\section*{Premises and conventions}

I consider one lattice mode with coordinate $x$, momentum $P$ and effective mass $m$. I take it to be uncoupled from all other modes, to obey classical statistics at temperature $T$, and to have a purely quartic potential:
\begin{equation}
H=\frac{P^2}{2m}+c\,x^4,\qquad c>0 .
\end{equation}
With the phase-space measure $dx\,dP/h$, the Gaussian integral over $P$ leaves the partition function
\begin{equation}\label{eq:Q}
Q=\frac{\sqrt{2\pi m k_BT}}{h}\,Z,\qquad
Z=\int_{-\infty}^{\infty}e^{-gx^4}\,dx,\qquad g=\frac{c}{k_BT}.
\end{equation}
The substitution $t=gx^4$ turns $Z$ into Euler's integral,
\begin{equation}\label{eq:Z}
Z=\frac{\Gamma(1/4)}{2\,g^{1/4}},
\end{equation}
and I measure all errors against this value.

To define the delta expansion I introduce a Gaussian weight with a free parameter $\lambda>0$ and write
\begin{equation}
Z(\delta)=\int_{-\infty}^{\infty}e^{-\lambda x^2}e^{\delta w}\,dx,\qquad w=\lambda x^2-gx^4 .
\end{equation}
At $\delta=1$ this equals $Z$ for every $\lambda$. The approximant of order $N$ results from expanding $e^{\delta w}$ through $\delta^N$ and then setting $\delta=1$:
\begin{equation}\label{eq:ZN}
Z_N=\int_{-\infty}^{\infty}e^{-\lambda x^2}E_N(w)\,dx,\qquad
E_N(w)=\sum_{n=0}^{N}\frac{w^n}{n!}.
\end{equation}
The truncation makes $Z_N$ depend on $\lambda$. I fix $\lambda$ separately at each order by the principle of minimal sensitivity, $\partial Z_N/\partial\lambda=0$. My aim is the large-$N$ form of the solution $\lambda_N$ and of the relative error $\varepsilon_N=1-Z_N(\lambda_N)/Z$.

The sign $\sim$ will mean that the ratio of the two sides tends to one as $N\to\infty$ through odd values. The integrands that I differentiate with respect to a parameter are sums of powers times a decaying exponential. They and their derivatives have integrable bounds on compact ranges of the positive parameter, which justifies differentiating under the integral sign.

\section*{Scaling and a finite sum}

I change to the dimensionless quantities
\begin{equation}
\kappa=\frac{\lambda^2}{g},\qquad u=\frac{gx^2}{\lambda},\qquad p(u)=u(1-u),
\end{equation}
so that $\lambda x^2=\kappa u$ and $w=\kappa p(u)$. The two signs of $x$ contribute equally, and together they give the measure $(\kappa/g)^{1/4}u^{-1/2}du$. Hence
\begin{equation}\label{eq:ZNu}
Z_N=\Big(\frac{\kappa}{g}\Big)^{1/4}\sum_{n=0}^{N}\frac{\kappa^n}{n!}
\int_0^\infty u^{-1/2}e^{-\kappa u}p(u)^n\,du .
\end{equation}
Comparison with \eqref{eq:Z} shows that $Z_N/Z$ is a function of $N$ and $\kappa$ in which $g$ no longer appears.

The binomial expansion of $(1-u)^n$ reduces each integral to gamma functions, and the term of order $n$ becomes
\begin{equation}
g^{-1/4}\sum_{j=0}^{n}\frac{(-1)^j\,\Gamma(n+j+\frac12)}{j!\,(n-j)!}\,\kappa^{-j-1/4}.
\end{equation}
At fixed $j$ I sum over $n$ with the identity
\begin{equation}
\sum_{l=0}^{M}\frac{\Gamma(l+a)}{l!}=\frac{\Gamma(M+a+1)}{a\,M!},\qquad a>0 .
\end{equation}
It holds at $M=0$, and adding $\Gamma(M+a+1)/(M+1)!$ to its right side reproduces that side with $M+1$ in place of $M$, so it follows by induction. With $l=n-j$, $a=2j+\frac12$ and $M=N-j$ I obtain
\begin{equation}\label{eq:sum}
Z_N=g^{-1/4}\sum_{j=0}^{N}\frac{(-1)^j\,\Gamma(N+j+\frac32)}{(2j+\frac12)\,j!\,(N-j)!}\,\kappa^{-j-1/4}.
\end{equation}

At fixed $\kappa$ the sequence $Z_N$ does not converge. To see this I take an even $n\ge2$ in \eqref{eq:ZNu}, so that the integrand is non-negative, and keep the interval $n\le u\le n+1$. There $|p|\ge n^2/2$. Using $n!\le n^n$, I find that the term of order $n$ is at least
\begin{equation}
\Big(\frac{\kappa}{g}\Big)^{1/4}\frac{e^{-\kappa(n+1)}}{\sqrt{n+1}}\Big(\frac{\kappa n}{2}\Big)^{n},
\end{equation}
which grows without bound. Convergence therefore requires $\kappa$ to change with the order.

\section*{Odd orders give lower bounds}

Taylor's theorem with the integral form of the remainder states that, for real $w$,
\begin{equation}\label{eq:rho}
e^w-E_N(w)=\frac{w^{N+1}}{(N+1)!}\,\rho_N(w),\qquad
\rho_N(w)=(N+1)\int_0^1(1-s)^Ne^{sw}\,ds .
\end{equation}
I multiply by $e^{-\lambda x^2}$, integrate over $x$ and change to the variable $u$. The remainder $R_N=Z-Z_N$ is then
\begin{equation}\label{eq:R}
R_N=\Big(\frac{\kappa}{g}\Big)^{1/4}\frac{\kappa^{N+1}}{(N+1)!}
\int_0^\infty u^{-1/2}e^{-\kappa u}\,p^{N+1}\,\rho_N(\kappa p)\,du .
\end{equation}
The function $\rho_N$ is positive, and for odd $N$ the power $p^{N+1}$ is non-negative. Thus $Z_N<Z$ for every odd $N$ and every $\lambda>0$.

\section*{The stationary point}

Since $E_N'=E_{N-1}$ and $\partial w/\partial\lambda=x^2$, the derivative of the integrand in \eqref{eq:ZN} is $x^2e^{-\lambda x^2}(E_{N-1}-E_N)$. All powers of $w$ but the highest cancel, leaving
\begin{equation}\label{eq:dZ}
\frac{\partial Z_N}{\partial\lambda}
=-\frac{1}{N!}\int_{-\infty}^{\infty}x^2e^{-\lambda x^2}w^N\,dx
=-\Big(\frac{\lambda}{g}\Big)^{3/2}\frac{\kappa^N}{N!}\,J_N(\kappa),
\end{equation}
where
\begin{equation}\label{eq:J}
J_N(\kappa)=\int_0^\infty u^{1/2}e^{-\kappa u}p(u)^N\,du .
\end{equation}
For even $N$ the integral $J_N$ is positive, so there is no stationary point. From here on $N$ is odd. The inner region $0<u<1$ then contributes positively to $J_N$ and the outer region $u>1$ negatively, and minimal sensitivity demands that the two cancel.

To count the solutions I differentiate $e^\kappa J_N$:
\begin{equation}
\frac{d}{d\kappa}\big(e^{\kappa}J_N\big)
=\int_0^\infty u^{N+1/2}(1-u)^{N+1}e^{\kappa(1-u)}\,du>0 .
\end{equation}
As $\kappa\to0$, the inner part of $e^\kappa J_N$ stays bounded and the outer part tends to $-\infty$ by monotone convergence. As $\kappa\to\infty$, the inner part tends to $+\infty$ and the outer part to zero. So $J_N$ has a single positive zero $\kappa_N$, and it is negative below that zero and positive above it.

By \eqref{eq:dZ}, $Z_N$ rises up to $\lambda_N=\sqrt{g\kappa_N}$ and falls beyond it. Minimal sensitivity therefore selects the greatest of the lower bounds of order $N$. The maximum is positive, because \eqref{eq:sum} shows that $Z_N$ falls towards zero as $\kappa\to\infty$. It follows that $0<\varepsilon_N<1$.

Expanding $(1-u)^N$ in \eqref{eq:J} gives the equation for $\kappa_N$ in finite form,
\begin{equation}\label{eq:poly}
\sum_{j=0}^{N}\frac{(-1)^j\,\Gamma(N+j+\frac32)}{j!\,(N-j)!}\,\kappa_N^{-j}=0 .
\end{equation}
At first order its solution is $\kappa_1=\Gamma(7/2)/\Gamma(5/2)=5/2$.

\section*{Two competing maxima}

I now examine $J_N$ along $\kappa=\alpha N+b$, with constants $\alpha>0$ and $b$ still to be chosen. The integrand has the modulus $u^{1/2}e^{-bu}e^{N\varphi(u)}$, where
\begin{equation}
\varphi(u)=-\alpha u+\ln|p(u)|,\qquad
\varphi''(u)=-\frac1{u^2}-\frac1{(1-u)^2}=-\frac{1-2p}{p^2}.
\end{equation}
In each region $\varphi$ is strictly concave and tends to $-\infty$ at both ends, so each region contains one maximum. The condition $\varphi'=0$ reads
\begin{equation}\label{eq:saddle}
\alpha\,p(u)=1-2u,\qquad\text{that is,}\qquad \alpha u^2-(\alpha+2)u+1=0 .
\end{equation}
Its roots are
\begin{equation}\label{eq:upm}
u_\pm=\frac{\alpha+2\pm S}{2\alpha},\qquad S=\sqrt{\alpha^2+4},
\end{equation}
and they satisfy
\begin{equation}\label{eq:vieta}
u_+u_-=\frac1\alpha,\qquad u_++u_-=1+\frac2\alpha,\qquad u_+-u_-=\frac S\alpha .
\end{equation}
The quadratic in \eqref{eq:saddle} equals $1$ at $u=0$ and $-1$ at $u=1$, so $u_-$ is the inner maximum and $u_+$ the outer one. Inserting \eqref{eq:upm} into $p=(1-2u)/\alpha$ and using $\alpha^2=(S+2)(S-2)$, I get
\begin{equation}
p(u_\pm)=\mp\frac{1}{S\mp2},\qquad \varphi''(u_\pm)=-S(S\mp2).
\end{equation}
The heights of the two maxima are then
\begin{equation}\label{eq:heights}
\varphi_\pm=\varphi(u_\pm)=-\frac{\alpha+2\pm S}{2}-\ln(S\mp2).
\end{equation}

I use Laplace's method in the following form. Suppose the amplitudes $f_N$ converge uniformly near $u_\pm$ to a continuous $f$ with $f(u_\pm)\ne0$, and suppose that for some fixed $N_0$ and all large $N$ the functions $|f_N|e^{N_0\varphi}$ have a common integrable bound. Then the integral over the corresponding region obeys
\begin{equation}\label{eq:laplace}
\int f_N\,e^{N\varphi}\,du\sim f(u_\pm)\,e^{N\varphi_\pm}\sqrt{\frac{2\pi}{N\,|\varphi''(u_\pm)|}} .
\end{equation}
For the amplitude $u^{1/2}e^{-bu}$ the bound exists as soon as $\alpha N_0>|b|$. The moduli of the inner and outer contributions to $J_N$ are therefore asymptotic to
\begin{equation}\label{eq:A}
\sqrt{\frac{2\pi}{N}}\;A_\mp(b)\,e^{N\varphi_\mp},\qquad\text{with}\qquad
A_\pm(b)=\frac{u_\pm^{1/2}\,e^{-bu_\pm}}{\sqrt{S(S\mp2)}} .
\end{equation}

\section*{Growth of the optimal parameter}

If the heights differ, one region outweighs the other by a factor exponential in $N$, and $J_N$ cannot vanish at large $N$. I therefore choose $\alpha$ so that $\varphi_+=\varphi_-$. By \eqref{eq:heights} this means
\begin{equation}\label{eq:S}
S=\ln\frac{S+2}{S-2}.
\end{equation}
On $S>2$ the left side increases, while the right side decreases from $+\infty$ to zero, so the solution is unique. Numerically,
\begin{equation}
S=2.3994,\qquad \alpha=\sqrt{S^2-4}=1.3255,
\end{equation}
with $u_-=0.3494$ and $u_+=2.160$. From now on $S$ and $\alpha$ denote these values. The common height $\varphi_*$ equals the mean of the two expressions \eqref{eq:heights}, in which the logarithms combine to $\frac12\ln(S^2-4)=\ln\alpha$:
\begin{equation}\label{eq:phistar}
\varphi_*=-1-\frac\alpha2-\ln\alpha .
\end{equation}

With equal heights, \eqref{eq:A} gives
\begin{equation}\label{eq:Jlim}
\sqrt{\frac{N}{2\pi}}\;e^{-N\varphi_*}J_N(\alpha N+b)\longrightarrow A_-(b)-A_+(b).
\end{equation}
From \eqref{eq:vieta} and \eqref{eq:S}, the ratio of the two amplitudes is
\begin{equation}
\frac{A_-(b)}{A_+(b)}=\sqrt{\frac{u_-}{u_+}}\;\exp\Big(\frac{bS}{\alpha}-\frac S2\Big).
\end{equation}
It increases strictly with $b$ and passes through one at
\begin{equation}\label{eq:bstar}
b_*=\frac\alpha2+\frac{\alpha}{2S}\ln\frac{u_+}{u_-}=1.1659.
\end{equation}
Take any $\eta>0$. By \eqref{eq:Jlim}, for all sufficiently large odd $N$ the function $J_N$ is negative at $\alpha N+b_*-\eta$ and positive at $\alpha N+b_*+\eta$. Its single zero lies between these points. Since $\eta$ is arbitrary,
\begin{equation}\label{eq:kappaN}
\kappa_N=\frac{\lambda_N^2}{g}=\alpha N+b_*+o(1),
\end{equation}
which proves the linear growth that I had introduced as a trial form.

\section*{Size of the remainder}

I evaluate \eqref{eq:R} at $\kappa=\alpha N+b_N$, where $b_N$ is any sequence with a finite limit $b$. By \eqref{eq:kappaN} this includes the stationary point. The first task is to control $\rho_N$. Putting $s=v/N$ in \eqref{eq:rho} gives
\begin{equation}
\rho_N(\kappa p)=\frac{N+1}{N}\int_0^N\Big(1-\frac vN\Big)^Ne^{v\kappa p/N}\,dv .
\end{equation}
Because $p\le\frac14$ and $\kappa/N\to\alpha<2$, I have $\kappa p/N\le\frac12$ for all $u$ once $N$ is large. Together with $(1-v/N)^N\le e^{-v}$, this bounds the integrand by $e^{-v/2}$, and so $\rho_N\le4$. Dominated convergence then yields
\begin{equation}
\rho_N(\kappa p)\longrightarrow\int_0^\infty e^{-v(1-\alpha p)}\,dv=\frac{1}{1-\alpha p(u)} .
\end{equation}
The same argument applies along any convergent sequence of values of $u$, so the convergence is uniform on compact sets. At the two maxima, \eqref{eq:saddle} reduces the limit to $1/(2u_\pm)$.

For odd $N$ I can write $p^{N+1}=|p|\,|p|^N$. The integral in \eqref{eq:R} then has the form \eqref{eq:laplace} with the amplitude $f_N=u^{-1/2}e^{-b_Nu}|p|\,\rho_N$. The bound on $\rho_N$ and the boundedness of $b_N$ supply the required integrable bound. Both regions now contribute with the same sign, and with $|p|/u=|1-u|$ the integral is asymptotic to
\begin{equation}\label{eq:Rint}
\sqrt{\frac{2\pi}{N}}\;e^{N\varphi_*}\sum_\pm A_\pm(b)\,\frac{|1-u_\pm|}{2u_\pm}.
\end{equation}
For the factor in front of the integral I use Stirling's formula and the limit $(1+b_N/\alpha N)^N\to e^{b/\alpha}$:
\begin{equation}\label{eq:stirling}
\frac{\kappa^{N+1}}{(N+1)!}\sim\frac{\alpha\,e^{b/\alpha}\,(e\alpha)^N}{\sqrt{2\pi N}} .
\end{equation}
By \eqref{eq:phistar}, the exponentials in \eqref{eq:Rint} and \eqref{eq:stirling} combine to $(e\alpha)^Ne^{N\varphi_*}=e^{-\alpha N/2}$. The two square roots give $1/N$, and $\kappa^{1/4}\sim(\alpha N)^{1/4}$. Thus
\begin{equation}\label{eq:Rb}
R_N\sim g^{-1/4}\alpha^{5/4}B(b)\,N^{-3/4}e^{-\alpha N/2},\qquad
B(b)=e^{b/\alpha}\sum_\pm A_\pm(b)\,\frac{|1-u_\pm|}{2u_\pm}.
\end{equation}

It remains to evaluate $B$ at $b_*$. There the two amplitudes are equal, so each equals their geometric mean, which by \eqref{eq:vieta} is
\begin{equation}
A_\pm(b_*)=\frac{(u_+u_-)^{1/4}\,e^{-b_*(u_++u_-)/2}}{S^{1/2}\,(S^2-4)^{1/4}}
=\alpha^{-3/4}S^{-1/2}e^{-b_*/2-b_*/\alpha}.
\end{equation}
The remaining sum is
\begin{equation}
\frac{1-u_-}{2u_-}+\frac{u_+-1}{2u_+}=\frac{u_+-u_-}{2u_+u_-}=\frac S2 ,
\end{equation}
so $B(b_*)=\frac12\alpha^{-3/4}S^{1/2}e^{-b_*/2}$. Dividing \eqref{eq:Rb} by \eqref{eq:Z}, I arrive at the result:
\begin{equation}\label{eq:main}
\varepsilon_N\sim C\,N^{-3/4}e^{-\alpha N/2},\qquad
C=\frac{\sqrt{\alpha S}\;e^{-b_*/2}}{\Gamma(1/4)}=0.2746,\qquad
\frac\alpha2=0.6627.
\end{equation}
It holds for the pure quartic weight with any $g>0$, at odd orders, with $\lambda$ fixed by minimal sensitivity. The approximants converge to $Z$ from below, and the ratio $\varepsilon_{N+2}/\varepsilon_N$ of successive errors tends to $e^{-\alpha}=0.266$.

Equation \eqref{eq:Rb} also shows what happens when the offset is not optimal. Differentiating $B$ and using $1/\alpha-u_\pm=u_\pm(u_\mp-1)$, I find
\begin{equation}
B'(b)=\tfrac12\,e^{b/\alpha}(1-u_-)(u_+-1)\,\big[A_-(b)-A_+(b)\big].
\end{equation}
So $B$ has its minimum at $b_*$, in agreement with the stationary point being the greatest lower bound. The simpler rule $\lambda^2=\alpha Ng$, which has $b=0$, keeps the same exponential rate and the same power of $N$. It multiplies the asymptotic error by $B(0)/B(b_*)=1.64$.

\section*{Numerical illustration}

I take a model of a local polar mode in a memory oxide, with the quadratic term of its potential set to zero. Its assumed parameters are $m=50$ amu and $c=1$ eV/\AA$^4$, so the dimensional numbers below belong to this model. At $T=300$ K, equations \eqref{eq:Q} and \eqref{eq:Z} give $g=38.7$ \AA$^{-4}$, $Z=0.727$ \AA{} and $Q=5.10$. The free energy is $F=-k_BT\ln Q=-42.1$ meV.

The Gaussian weight is the Boltzmann factor of a trial oscillator with $\lambda=m\omega^2/(2k_BT)$. Writing $F_N$ for the free energy with $Z_N(\lambda_N)$ in place of $Z$, I have
\begin{equation}
\omega_N=\sqrt{\frac2m}\;(\kappa_N\,c\,k_BT)^{1/4},\qquad
F_N-F=-k_BT\ln(1-\varepsilon_N)>0 .
\end{equation}
The optimal trial frequency thus grows as $N^{1/4}$, and $F_N$ approaches $F$ from above with the exponential rate of \eqref{eq:main}.

For the table I solve \eqref{eq:poly} for $\kappa_N$ and insert the root into \eqref{eq:sum}. The symbol $\varepsilon_N^{\rm as}$ stands for the asymptotic expression in \eqref{eq:main}.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$N$ & $\kappa_N$ & $\alpha N+b_*$ & $\hbar\omega_N$ (meV) & $-\ln\varepsilon_N$ & $-\ln\varepsilon_N^{\rm as}$ & $\varepsilon_N/\varepsilon_N^{\rm as}$\\
\hline
1 & 2.5000 & 2.4914 & 6.52 & 2.704 & 1.955 & 0.473\\
3 & 5.1466 & 5.1423 & 7.81 & 4.459 & 4.105 & 0.701\\
5 & 7.7962 & 7.7933 & 8.66 & 6.051 & 5.813 & 0.788\\
9 & 13.0970 & 13.0953 & 9.86 & 9.050 & 8.905 & 0.865\\
15 & 21.0493 & 21.0482 & 11.11 & 13.357 & 13.265 & 0.912\\
\hline
\end{tabular}
\end{center}

The difference $\kappa_N-\alpha N-b_*$ falls from 0.0086 in the first row to 0.0011 in the last, and the ratio in the last column rises from row to row. At $N=101$ I integrate \eqref{eq:R} numerically with $\kappa=\alpha N+b_*$ and find that $R_N/Z$ is 0.985 times $\varepsilon_N^{\rm as}$. For the free energy of the model mode, the excess $F_N-F$ is 1.791 meV at first order, 0.0610 meV at fifth order and 0.00303 meV at ninth order.

The plot below shows the relative error $R_N/Z$ from \eqref{eq:sum}, divided by $\varepsilon_N^{\rm as}$, against the offset $b=\kappa-\alpha N$ for the five orders of the table, together with the limit $B(b)/B(b_*)$ that follows from \eqref{eq:Rb}; none of the curves depends on $g$. Already at first order the minimum lies close to $b_*=1.1659$. Its height, which is the ratio in the last column of the table, approaches one more slowly as the curves rise towards the limiting form.

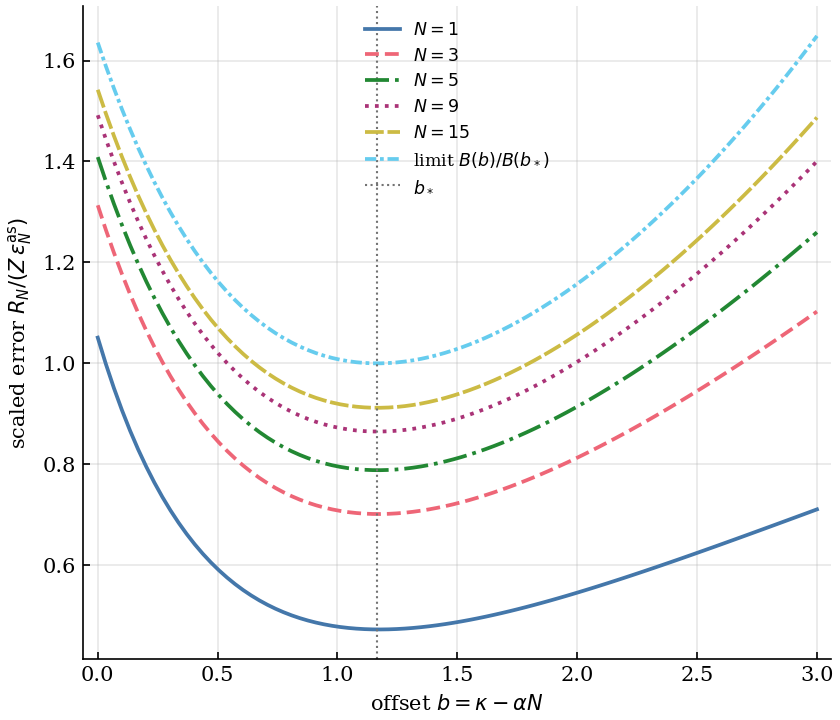

